**Field-direction control of the effective Ising exchange**

Two dots, i = 1, 2, each hold one hole in a Kramers doublet described by a pseudospin s_i = σ_i/2 (dimensionless, σ_i the Pauli matrices). Vectors are columns and ᵀ denotes the transpose. The Zeeman term is h₁·s₁ + h₂·s₂ with h_i = μ_B g_iᵀB, where g_i is a real 3×3 matrix whose first index belongs to the field and whose second belongs to the pseudospin. Write E_i = |h_i| and b_i = h_i/E_i.

**Problem 1. Exchange with a rotating spin**

Each dot has one orbital. Double occupation costs a charging energy U, the two single-occupation levels are aligned, and tunnelling rotates the pseudospin:

H_T = t Σ_ab c₁a† W_ab c₂b + h.c., W = exp(−iθ m·σ/2),

with t real and m a unit vector. Derive the exchange interaction for |t| ≪ U, with Zeeman energies also small compared with U.

**Solution.** Define new operators in dot 2 by d_a = Σ_b W_ab c₂b. Since W is unitary, the d_a are fermion operators and the charging energy keeps its form. Tunnelling becomes t Σ_a c₁a†d_a + h.c., which conserves spin.

With one hole per dot, the triplets formed from c₁ and d cannot tunnel, by the Pauli principle. The singlet couples to each of the two doubly occupied states with amplitude √2 t. It therefore couples to their normalised symmetric sum with amplitude 2t, and the lower eigenvalue of this two-state problem is

[U − √(U² + 16t²)]/2 → −4t²/U.

The triplet–singlet splitting is J = 4t²/U > 0. Up to a constant, the interaction is J s₁·s̃₂, where s̃₂ is the spin built from d:

s̃₂ = ½ d†σd = ½ c₂†(W†σW)c₂ = R s₂.

Here R is the rotation by θ about m, defined by W†σ_aW = Σ_b R_ab σ_b. For m along y, W†σ_xW = σ_x cos θ + σ_z sin θ, so R_xx = cos θ and R_xz = sin θ. The interaction is

V = J s₁·(R s₂).

**Problem 2. Reduction to an Ising term**

Let E₁, E₂ and |E₁ − E₂| all be much larger than J. Find the effective interaction to first order in J, bound the admixture of other states, and identify an energy combination that measures the coupling.

**Solution.** Without V, the eigenstates are products |m₁m₂⟩ with m_i = ±½ the eigenvalue of s_iz = b_i·s_i. The label z here means each dot's own axis b_i. The energies are E₁m₁ + E₂m₂, and the gaps between them are E₁, E₂, |E₁ − E₂| and E₁ + E₂.

In a product state ⟨s_i⟩ = m_i b_i, hence

⟨m₁m₂|V|m₁m₂⟩ = J m₁m₂ b₁·(R b₂).

First-order perturbation theory keeps these diagonal elements:

H_eff = E₁s₁z + E₂s₂z + J_∥ s₁z s₂z, J_∥ = J b₁·(R b₂).

To bound the rest, note that s₁·s̃₂ equals −3/4 on the singlet |Σ⟩ of s₁ and s̃₂, and 1/4 on the triplets. Thus V = J/4 − J|Σ⟩⟨Σ|. For two orthonormal states a and b, |⟨a|Σ⟩|² + |⟨b|Σ⟩|² ≤ 1, so |⟨a|V|b⟩| ≤ J/2. The first-order amplitude of any one other product state is therefore at most J/(2Δ), where Δ is the smallest of E₁, E₂ and |E₁ − E₂|.

Let ε with two signs denote the perturbed energies, the signs being those of m₁ and m₂. The combination

A = ε₊₊ + ε₋₋ − ε₊₋ − ε₋₊

equals J_∥ to first order. It is the change in the splitting of spin 1 when spin 2 is reversed. The full Hamiltonian has zero trace, so A = 2(ε₊₊ + ε₋₋).

The second-order terms in A cancel. Reversing both spins leaves V unchanged, so each matrix element from |++⟩ has a partner of equal magnitude from |−−⟩, while the energy denominators have opposite signs. The first correction to A = J_∥ is thus of third order in J.

**Problem 3. Which field directions reverse the sign?**

Let B = Bn with |n| = 1, and let J, R and the invertible matrices g_i be independent of B. Express J_∥/J through n and state when its sign can change.

**Solution.** Insert b_i = g_iᵀn/|g_iᵀn|:

C(n) ≡ J_∥/J = nᵀMn / (|g₁ᵀn| |g₂ᵀn|), M = g₁Rg₂ᵀ.

The denominator is positive and the field strength has cancelled. The antisymmetric part of M drops out of nᵀMn. Therefore C takes both signs exactly when S = (M + Mᵀ)/2 has both a positive and a negative eigenvalue. By continuity, directions with J_∥ = 0 then separate the two signs.

This result does not depend on the pseudospin bases. Rotated bases, s_i = O_i s_i′, give g_i′ = g_iO_i and R′ = O₁ᵀRO₂. Then M′ = g₁O₁O₁ᵀRO₂O₂ᵀg₂ᵀ = M, and the lengths |g_iᵀn| are also unchanged.

Two cases are useful.

(a) If both g_i are positive multiples of the unit matrix, then

C = nᵀRn = cos θ + (1 − cos θ)(m·n)².

For cos θ > 0 this is positive in every direction. 

(b) Let n = (cos β, 0, sin β), so that β is the elevation from x towards z. For cos β ≠ 0 and u = tan β, the zeros obey

M_xx + (M_xz + M_zx)u + M_zz u² = 0.

If M_xx and M_zz have opposite signs, there are two real roots, one on each side of u = 0.

**Problem 4. From gate strain to tilted spin axes**

A model germanium layer has x, y and z along its cubic axes, z being the layer normal. Its in-plane strain is ε_xx = ε_yy = −0.6 % (assumed), and the normal stress σ_zz vanishes. Non-uniform gate stress adds the shear strain ε_xz = +0.036 % at dot 1 and −0.028 % at dot 2 (both assumed; tensor components, not engineering shear). The model takes the principal axes of g_i to be those of the local strain. Find the tilts and the Zeeman axes for a field in the x–z plane.

**Solution.** For a cubic crystal, σ_zz = C₁₁ε_zz + C₁₂(ε_xx + ε_yy) = 0, so ε_zz = −2(C₁₂/C₁₁)ε_xx. The compiled values C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015) give ε_zz = 0.447 %.

Let the principal axis near z be e = (sin φ, 0, cos φ), and let f = (cos φ, 0, −sin φ) be perpendicular to it. The strain component between e and f must vanish:

½(ε_xx − ε_zz) sin 2φ + ε_xz cos 2φ = 0, so tan 2φ = 2ε_xz/(ε_zz − ε_xx).

The tilts are φ₁ = 1.97° and φ₂ = −1.53°.

Choose pseudospin bases in which each g_i is symmetric, with principal value p_i along f_i and q_i along e_i. In the x–z plane

g_xx = p cos²φ + q sin²φ, g_xz = g_zx = (q − p) sin φ cos φ, g_zz = p sin²φ + q cos²φ.

A field at elevation β has components cos(β + φ) along f and sin(β + φ) along e. Hence

E = μ_B B √[p² cos²(β + φ) + q² sin²(β + φ)],

and the elevation χ of b satisfies

tan(χ + φ) = (q/p) tan(β + φ),

with the quadrant of χ + φ fixed by the signs of p cos(β + φ) and q sin(β + φ). 

**Problem 5. The germanium hole pair**

Give the two dots of Problem 4 the assumed principal values p₁ = 0.3, q₁ = 10, p₂ = 0.4 and q₂ = 11. In these bases R is a rotation about y by the assumed angle θ = 30°. Take t = 0.01 meV and U = 10 meV (both assumed), and B = 1 T. Find the field directions in the x–z plane at which J_∥ vanishes, and its values on both sides.

**Solution.** Problem 1 gives J/h = 9.67 MHz. Since p_i < q_i and q₁ < q₂, the formula for E in Problem 4 gives E_i ≤ q₂μ_B B = 0.064 U in every direction of the x–z plane, as the premise of small Zeeman energies in Problem 1 requires. Rotation about y by θ lowers an elevation χ₂ to χ₂ − θ, so in this plane

J_∥ = J cos(χ₁ − χ₂ + θ).

For a field along x, Problem 4 gives χ₁ = 46.9° and χ₂ = −34.8°. The cosine's argument is 112°, and J_∥ is negative.

The elements of M = g₁Rg₂ᵀ are M_xx = −0.0837, M_xz + M_zx = 0.437 and M_zz = 98.3. Since M_xx < 0 < M_zz, the quadratic of Problem 3 has two roots:

β₋ = −1.80° and β₊ = 1.55°.

Between them J_∥ < 0. Elsewhere on −π/2 < β ≤ π/2, apart from the roots themselves, J_∥ > 0.

The strain tilts cause this reversal. With φ₁ = φ₂ = 0 and the other parameters unchanged, the discriminant of the quadratic is

(p₁q₂ − q₁p₂)² sin²θ − 4p₁p₂q₁q₂ cos²θ = −39.5.

It is negative, so no zero remains in the x–z plane, and J_∥ is positive there because M_zz = q₁q₂ cos θ > 0.

The premise on E₁ − E₂ must be checked separately. Equal Zeeman energies require nᵀ(g₁g₁ᵀ − g₂g₂ᵀ)n = 0, another quadratic in tan β. Its roots are β = 0.166° and β = 32.2°. The first lies between β₋ and β₊. At both directions E₁ = E₂ for every B, so the reduction of Problem 2 does not apply there.

The following directions avoid these points. Δ is again the smallest of E₁, E₂ and |E₁ − E₂|.

| β (°) | J_∥/J | J_∥/h (MHz) | E₁/h (GHz) | E₂/h (GHz) | Δ/J |
|---|---|---|---|---|---|
| −4 | 0.693 | 6.70 | 6.50 | 15.9 | 672 |
| −1 | −0.283 | −2.74 | 4.82 | 8.80 | 412 |
| 1 | −0.187 | −1.81 | 8.37 | 5.78 | 268 |
| 4 | 0.634 | 6.13 | 15.1 | 8.67 | 668 |
| 90 | 0.894 | 8.65 | 140 | 154 | 1450 |

In all five rows, the first-order amplitude of any one other product state is at most 0.0019. At β = 1°, diagonalising the full four-state Hamiltonian gives A/J = −0.187, in agreement with the tabulated J_∥/J.

The plot below shows the first-order J_∥/J against the field elevation β in the x–z plane, with the strain tilts of Problem 4 and with φ₁ = φ₂ = 0, for θ = 30° and the same principal values p_i and q_i. With the tilts the coupling is negative between β₋ and β₊, whereas without them it stays positive. The vertical line marks the direction in this range at which the tilted pair has E₁ = E₂ and the first-order result does not apply.

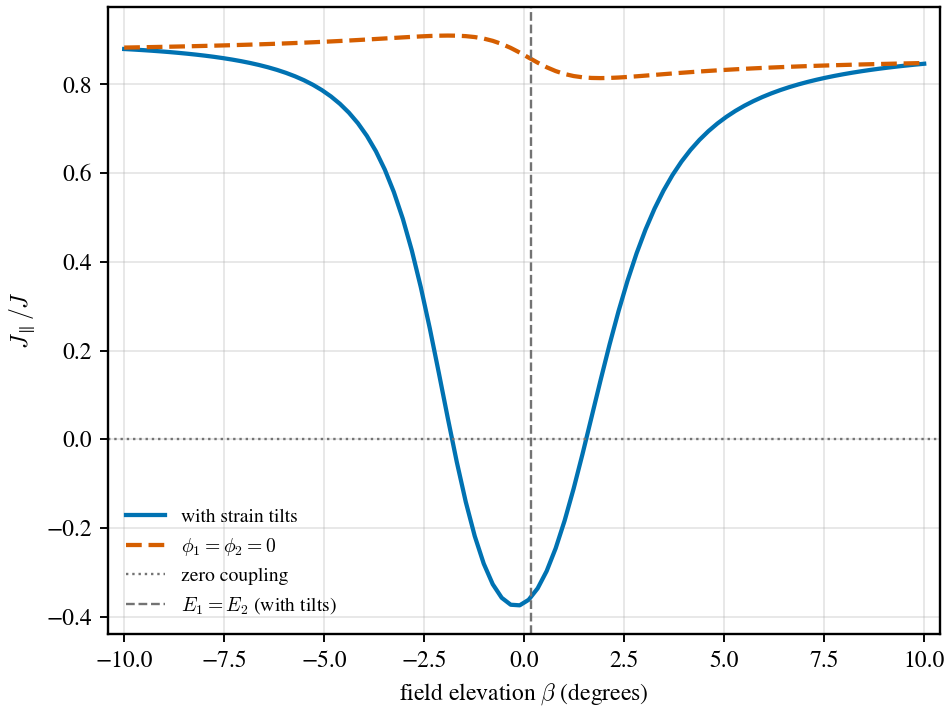

Turning the field from β = 1° to β = 4° thus changes the Ising coupling of this model pair from negative to positive, while J itself stays fixed. At β₊, between these directions, the first-order Ising coupling is zero although the exchange J is not.